# Selection rules for interaction between configurations

**On "the Hamiltonian."** The premises are a fixed point nucleus of charge $Ze$, no external field and no spin-dependent interaction. For $N$ electrons

$$H=\sum_i h(i)+\sum_{i<j}g_{ij},\qquad h=\frac{p^2}{2m_e}-\frac{Ze^2}{4\pi\varepsilon_0 r},\qquad g_{ij}=\frac{e^2}{4\pi\varepsilon_0 r_{ij}} .$$

All configurations are built from one common orthonormal set of spin orbitals

$$\phi=\frac{P_{nl}(r)}{r}\,Y_{lm}(\theta,\varphi)\,\chi_{m_s},$$

with real $P_{nl}$ and Condon–Shortley phases for $Y_{lm}$. A configuration is a list of occupation numbers $w_{nl}$. A pair of configurations differs by

$$\nu=\tfrac12\sum_{nl}|w_{nl}-w'_{nl}|$$

replaced electrons.

**On "the result."** Let $\gamma$ label a configuration and, if needed, distinguish repeated terms within it. The claims are:

1. $\langle\gamma LSM_LM_S|H|\gamma'L'S'M_L'M_S'\rangle$ vanishes unless parity, $L$, $S$, $M_L$ and $M_S$ agree.
2. When they agree, its value does not depend on $M_L$ or $M_S$.
3. It vanishes for $\nu>2$.
4. For $\nu=2$, with $a,b$ replaced by $c,d$, it is a sum of radial integrals $R^k(ab,cd)$ and $R^k(ab,dc)$, whose $k$ obey triangle and parity conditions.

## Symmetry

**On "$H$ commutes with $\mathbf L$."** The operator $h$ is a central-field operator, so it commutes with $\mathbf l$. The repulsion needs a calculation, because it does not commute with $\mathbf l_1$ alone. Since $\mathbf l_1=-i\hbar\,\mathbf r_1\times\nabla_1$ is of first order in derivatives, its commutator with a function is the function's derivative:

$$\left[\mathbf l_1,\frac1{r_{12}}\right]=-i\hbar\,\mathbf r_1\times\left(-\frac{\mathbf r_1-\mathbf r_2}{r_{12}^3}\right)=-i\hbar\,\frac{\mathbf r_1\times\mathbf r_2}{r_{12}^3}.$$

Exchange of the labels gives

$$\left[\mathbf l_2,\frac1{r_{12}}\right]=-i\hbar\,\frac{\mathbf r_2\times\mathbf r_1}{r_{12}^3}=+i\hbar\,\frac{\mathbf r_1\times\mathbf r_2}{r_{12}^3}.$$

The sum is zero. The other $\mathbf l_i$ do not act on $r_{12}$, so $[\mathbf L,H]=0$. As $H$ contains no spin operator, $[\mathbf S,H]=0$. Inversion of all electron coordinates leaves $p_i^2$, $r_i$ and $r_{ij}$ unchanged, so the parity operator $\Pi$ commutes with $H$ too.

**On "hence the matrix element vanishes."** Let $A$ be Hermitian with $[A,H]=0$, and let $|\alpha\rangle$, $|\alpha'\rangle$ be eigenstates with eigenvalues $\alpha,\alpha'$. Then

$$0=\langle\alpha|[A,H]|\alpha'\rangle=(\alpha-\alpha')\langle\alpha|H|\alpha'\rangle .$$

Unequal eigenvalues force a zero. The choices $A=\Pi,\mathbf L^2,\mathbf S^2,L_z,S_z$ give claim 1. A product of orbitals has parity $(-1)^{\sum_i l_i}$, which is the same for every state of one configuration.

**On "states of a configuration."** The components of $\mathbf L$ and $\mathbf S$ change $m$ and $m_s$ but leave each electron's $n$ and $l$ alone. They therefore act within the space of one configuration, and simultaneous eigenstates of $\mathbf L^2,\mathbf S^2,L_z,S_z$ can be chosen there.

**On "independent of $M_L$."** Fix the phases within each term by

$$L_+|\gamma LM\rangle=\hbar\sqrt{(L-M)(L+M+1)}\,|\gamma L\,M{+}1\rangle .$$

For $M<L$, use $L_+^\dagger=L_-$ and $[L_-,H]=0$:

$$\langle\gamma L\,M{+}1|H|\gamma'L\,M{+}1\rangle=\frac{\langle\gamma LM|L_-HL_+|\gamma'LM\rangle}{\hbar^2(L-M)(L+M+1)}=\frac{\langle\gamma LM|H\,L_-L_+|\gamma'LM\rangle}{\hbar^2(L-M)(L+M+1)} .$$

Because $L_-L_+=\mathbf L^2-L_z^2-\hbar L_z$ has the eigenvalue $\hbar^2(L-M)(L+M+1)$, the denominator cancels. Neighbouring $M$ give the same element, and by repetition all $M$ do. The same steps with $S_\pm$ remove the dependence on $M_S$. This proves claim 2.

## Number of replaced orbitals

**On "more than two."** Write the normalised determinants as

$$\Phi=\frac1{\sqrt{N!}}\sum_P\epsilon_P\prod_i\phi_{P i}(i),$$

where $\epsilon_P$ is the sign of the permutation $P$. Since $H$ is symmetric in the electrons, each of the $N!$ terms of the bra contributes equally after relabelling, and

$$\langle\Phi|H|\Phi'\rangle=\sum_P\epsilon_P\Big\langle\prod_i\phi_i(i)\Big|H\Big|\prod_i\phi'_{Pi}(i)\Big\rangle .$$

A term $g_{ij}$ leaves a product of $N-2$ overlaps for the other electrons. Suppose that $\Phi$ contains at least three spin orbitals absent from $\Phi'$. At least one of them then belongs to an electron other than $i,j$, and its overlap is zero. A term $h(i)$ leaves $N-1$ overlaps, so it vanishes already for two absent spin orbitals.

**On the passage from determinants to configurations.** A determinant of the first configuration has at least $\sum_{nl}\max(w_{nl}-w'_{nl},0)=\nu$ spin orbitals that are absent from any determinant of the second. The equality uses the equal total numbers of electrons. For $\nu>2$ every determinant element therefore vanishes. The $LS$ states are linear combinations of these determinants, so claim 3 follows.

**On "a double replacement."** For $\nu=2$ an element can survive if the two determinants share all $N-2$ other spin orbitals. Put $c,d$ in the ket at the places of $a,b$ in the bra. Nonzero overlaps require $g$ to act on the two electrons at these places and leave two permutations, the identity and the exchange of $c$ and $d$:

$$\langle\Phi_{ab}|H|\Phi_{cd}\rangle=\langle ab|g|cd\rangle-\langle ab|g|dc\rangle .$$

Here the first orbital in each bra or ket belongs to electron 1. Another ordering of the determinants can change the overall sign.

## Radial integrals and the values of $k$

**On "expand $1/r_{12}$."** Let $\omega$ be the angle between $\mathbf r_1$ and $\mathbf r_2$, and let $r_<$ and $r_>$ be the smaller and the larger radius. With $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, the Legendre expansion and the addition theorem give

$$\frac1{r_{12}}=\sum_k\frac{r_<^k}{r_>^{k+1}}P_k(\cos\omega),\qquad P_k(\cos\omega)=\sum_q(-1)^qC^k_{-q}(1)\,C^k_q(2).$$

Define the radial integral with its energy factor included:

$$R^k(ab,cd)=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty P_a(r_1)P_b(r_2)\frac{r_<^k}{r_>^{k+1}}P_c(r_1)P_d(r_2)\,dr_1dr_2 .$$

The direct element becomes

$$\langle ab|g|cd\rangle=\delta_{m_{sa}m_{sc}}\delta_{m_{sb}m_{sd}}\sum_kR^k(ab,cd)\sum_q(-1)^q\langle l_am_a|C^k_{-q}|l_cm_c\rangle\langle l_bm_b|C^k_q|l_dm_d\rangle .$$

The exchange element follows from $c\leftrightarrow d$ and contains $R^k(ab,dc)$.

**On "$k$ is restricted."** The product $C^k_qY_{l'm'}$ contains angular momenta from $|k-l'|$ to $k+l'$. Its overlap with $Y_{lm}$ therefore needs $|l-l'|\le k\le l+l'$. Under inversion the integrand acquires the factor $(-1)^{l+k+l'}$, so $l+k+l'$ must be even. Both angular factors must survive for the same $k$:

| integral | triangle conditions | even sums |
|---|---|---|
| $R^k(ab,cd)$ | $(l_a,k,l_c)$ and $(l_b,k,l_d)$ | $l_a+k+l_c$ and $l_b+k+l_d$ |
| $R^k(ab,dc)$ | $(l_a,k,l_d)$ and $(l_b,k,l_c)$ | $l_a+k+l_d$ and $l_b+k+l_c$ |

These conditions contain $l$ but neither $m$ nor $m_s$. They therefore hold for every determinant of the two configurations, and hence for every $LS$ combination. This completes claim 4. Adding the two even sums in either row shows that $l_a+l_b+l_c+l_d$ is even, which is the parity rule again. The conditions are necessary; the coupling to a given $LS$ can still make a coefficient zero.

## The coefficients for $l^2$ and $l'^2$

**On "the $^1S$ state of $l^2$."** The spin singlet is antisymmetric, so the space function is symmetric. For $L=0$ the angular part is unchanged by a common rotation and depends on $\omega$ alone. As a function of either direction it has degree $l$, so it is proportional to $P_l(\cos\omega)$. For any function $F$,

$$\int\!\!\int F(\cos\omega)\,d\Omega_1d\Omega_2=8\pi^2\int_{-1}^1F(u)\,du .$$

With $\int_{-1}^1P_l^2\,du=2/(2l+1)$ the normalised angular function is

$$\Theta_l=\frac{\sqrt{2l+1}}{4\pi}P_l(\cos\omega).$$

The positive sign is a phase convention. The one-electron terms of $H$ do not connect $l^2$ with $l'^2$ for $l\ne l'$, because one overlap is zero. The repulsion gives

$$V_{ll'}=\sqrt{(2l+1)(2l'+1)}\sum_kR^k(ll,l'l')\;\frac12\int_{-1}^1P_lP_kP_{l'}\,du .$$

In $R^k(ll,l'l')$ each $l$ stands for its orbital $nl$. Since the final orbitals are equivalent, $R^k(ab,cd)$ and $R^k(ab,dc)$ coincide here. The elementary integrals give

$$V_{sp}=\frac{R^1(ss,pp)}{\sqrt3},\qquad V_{sd}=\frac{R^2(ss,dd)}{\sqrt5},$$

$$V_{pd}=\sqrt{15}\left[\frac2{15}R^1(pp,dd)+\frac3{35}R^3(pp,dd)\right].$$

## Illustration: $4s^2$, $4p^2$ and $3d^2$

**On the choice of ion.** Take a model of the plasma ion Ti$^{2+}$. It has $22-2=20$ electrons, as many as neutral Ca, and the same three valence configurations can be formed. The angular coefficients above apply to both. In the model two valence electrons move in a central potential that stands for the closed core, and core orbitals are not included. The replacement of $-Ze^2/(4\pi\varepsilon_0r)$ by another central potential changes no step of the proofs.

**On which terms meet.** All three configurations are even. Exchange symmetry gives even $L$ to singlets and odd $L$ to triplets of $l^2$, with $0\le L\le2l$:

| term | configurations | block size |
|---|---|---|
| $^1S$ | $4s^2,4p^2,3d^2$ | 3 |
| $^3P$ | $4p^2,3d^2$ | 2 |
| $^1D$ | $4p^2,3d^2$ | 2 |
| $^3F$ | $3d^2$ | 1 |
| $^1G$ | $3d^2$ | 1 |

**On the radial integrals.** Assume nodeless radial functions, with $r$ in units of $a_0$ and $\zeta$ in units of $1/a_0$:

$$P_{nl}=\sqrt{\frac{(2\zeta)^{2n+1}}{(2n)!}}\,r^ne^{-\zeta r}.$$

The assumed exponents are $\zeta_{4s}=$ 1.5, $\zeta_{4p}=$ 1.3 and $\zeta_{3d}=$ 2.5. The three functions belong to different $l$, so the orbitals are orthogonal. For orbitals $n,\zeta$ and $n',\zeta'$ set $p=n+n'$ and $x=(\zeta+\zeta')r$. The regions $r_1>r_2$ and $r_1<r_2$ contribute equally, and with the hartree $E_h=e^2/(4\pi\varepsilon_0a_0)$

$$R^k=E_h\frac{(2\zeta)^{2n+1}(2\zeta')^{2n'+1}}{(2n)!\,(2n')!\,(\zeta+\zeta')^{2p+1}}J_{pk},$$

$$J_{pk}=2\int_0^\infty y^{p+k}e^{-y}\int_y^\infty x^{p-k-1}e^{-x}\,dx\,dy .$$

For $s=p-k\ge1$ repeated integration by parts turns the inner integral into $(s-1)!\,e^{-y}\sum_{j=0}^{s-1}y^j/j!$. The remaining integral then gives

$$J_{pk}=(p-k-1)!\sum_{j=0}^{p-k-1}\frac{(p+k+j)!}{j!\,2^{p+k+j}} .$$

The results are:

| integral | value (eV) |
|---|---|
| $R^1(4s4s,4p4p)$ | 5.31 |
| $R^2(4s4s,3d3d)$ | 2.10 |
| $R^1(4p4p,3d3d)$ | 1.64 |
| $R^3(4p4p,3d3d)$ | 0.998 |

They yield $V_{sp}=$ 3.07 eV, $V_{sd}=$ 0.939 eV and $V_{pd}=$ 1.18 eV.

**On the mixing.** Let the diagonal $^1S$ energies, from a common zero, have the assumed values $E_d=$ 4 eV, $E_s=$ 12 eV and $E_p=$ 25 eV for $3d^2$, $4s^2$ and $4p^2$. They include the repulsion within each configuration. The $^1S$ energies $\lambda$ solve

$$\begin{aligned}&(E_d-\lambda)(E_s-\lambda)(E_p-\lambda)+2V_{sd}V_{sp}V_{pd}\\&-(E_d-\lambda)V_{sp}^2-(E_s-\lambda)V_{pd}^2-(E_p-\lambda)V_{sd}^2=0 .\end{aligned}$$

The squared components of the normalised eigenvectors are the configuration weights:

| $\lambda$ (eV) | $3d^2$ | $4s^2$ | $4p^2$ |
|---|---|---|---|
| 3.86 | 0.988 | 0.010 | 0.002 |
| 11.4 | 0.008 | 0.941 | 0.051 |
| 25.8 | 0.004 | 0.049 | 0.947 |

In this model the middle state is mainly $4s^2$ and lies 0.630 eV below the diagonal energy of $4s^2$.

$E_s$ is varied in the plot of the three $^1S$ energies $\lambda$, with $E_d=$ 4 eV, $E_p=$ 25 eV and the couplings $V_{sp}$, $V_{sd}$ and $V_{pd}$ held fixed. The diagonal energies cross where $E_s$ equals $E_d$ or $E_p$, but the energies $\lambda$ stay apart. The gap is wider at the crossing with $4p^2$ than at the one with $3d^2$.

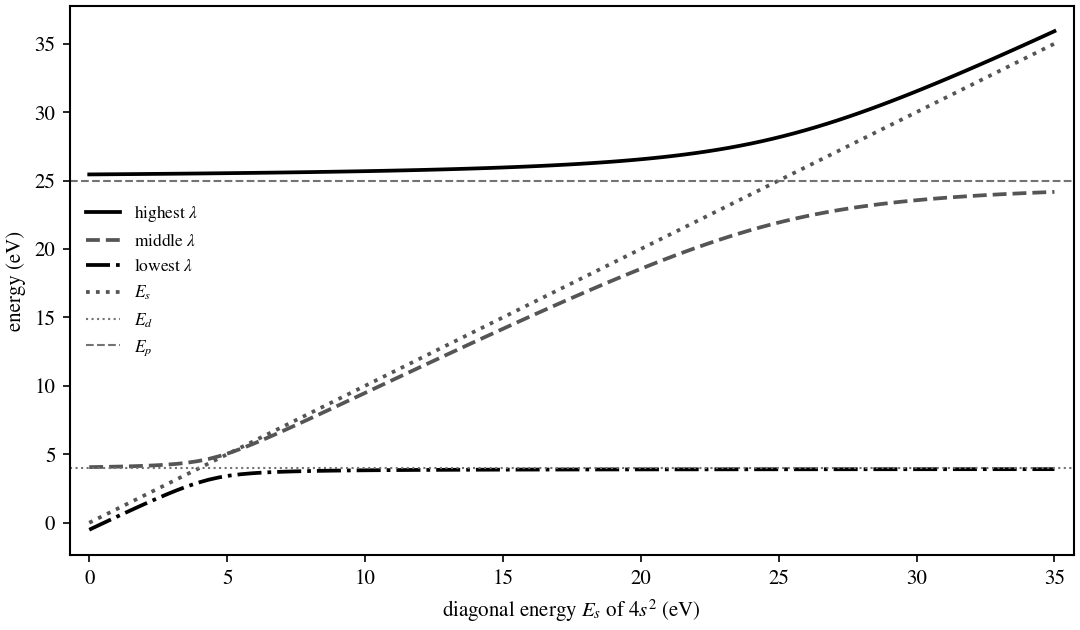

